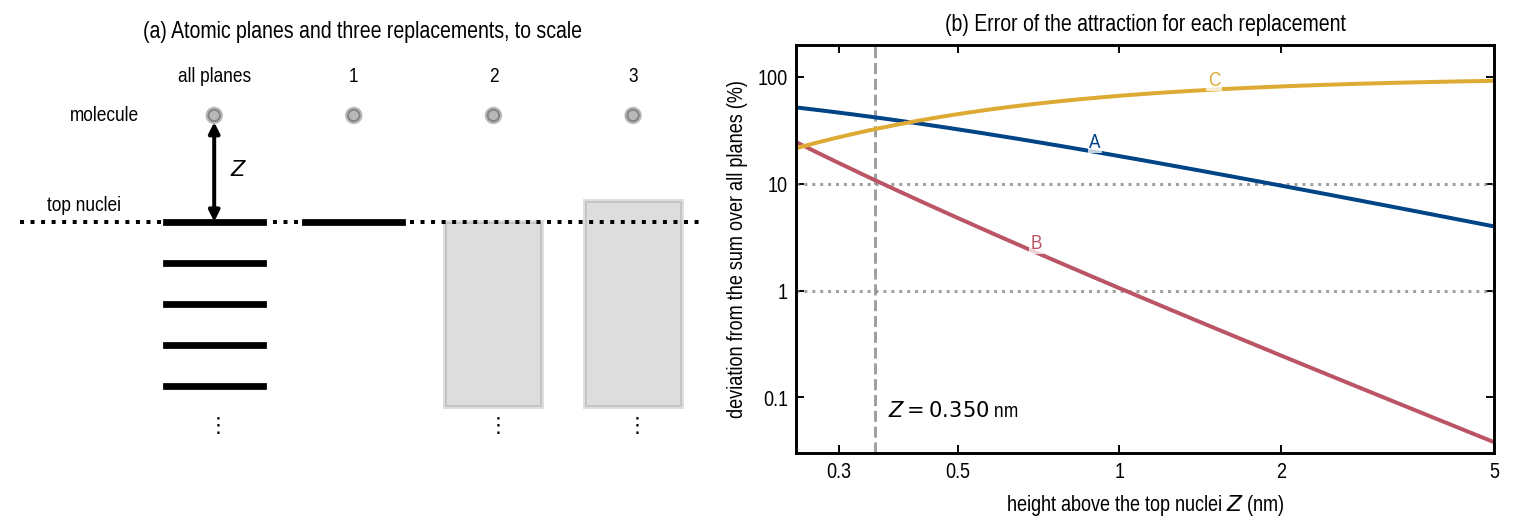

The manuscript concludes that a half-space formula gives a small molecule's attraction to silicon within 1 % from about 1 nm outward. The figure supports a narrower statement.

Panel (b) does identify the right formula. Starting the continuum at the top nuclei puts its matter on average half a plane spacing too deep. With $d=0.136$ nm, an inverse-cube law then loses a fraction of about $3d/(2Z)$, or 0.10 at $Z=2$ nm. The curve passing near that point belongs to replacement 2. The single sheet must get worse with height, as the deeper planes gain weight, which leaves one curve for replacement 3:

$$V=-\frac{C_3}{(Z-d/2)^3},$$

where $V$ is the attraction energy and $C_3$ the strength of the half-space attraction. Its steeper fall shows that the first-order error has gone. It stays within 10 % of the sum over planes from about 0.36 nm, and within 1 % from just above 1 nm, up to the 5 nm drawn.

These percentages measure the cost of replacing planes by a continuum, and nothing else. Both energies add the same pair attractions, $-C_6/r^6$ at distance $r$, over an ideal, bulk-cut Si(001) crystal. Doubling $C_6$ would move no curve. Mutual polarization of the silicon atoms is missing from both sides of the comparison, so its neglect can't appear as a deviation. A rough oscillator estimate suggests that $C_3$ built from free-atom pair coefficients is about 1.5 times the full-response value, an error far above the 1 % line.

To support the stated conclusion, the authors need to test the formula, with its $C_3$ and edge position fixed, against a reference for the actual surface: real top layer, full dielectric response, higher multipoles and retardation, accurate to well below 1 %. The edge matters too: at 1 nm, misplacing it by 0.003 nm already costs 1 %. For the 10 % range the reference must also resolve lateral sites: at the dashed line the pairwise attraction differs between them by 20 % of its average. Otherwise, the range should be claimed only for the laterally averaged pairwise sum.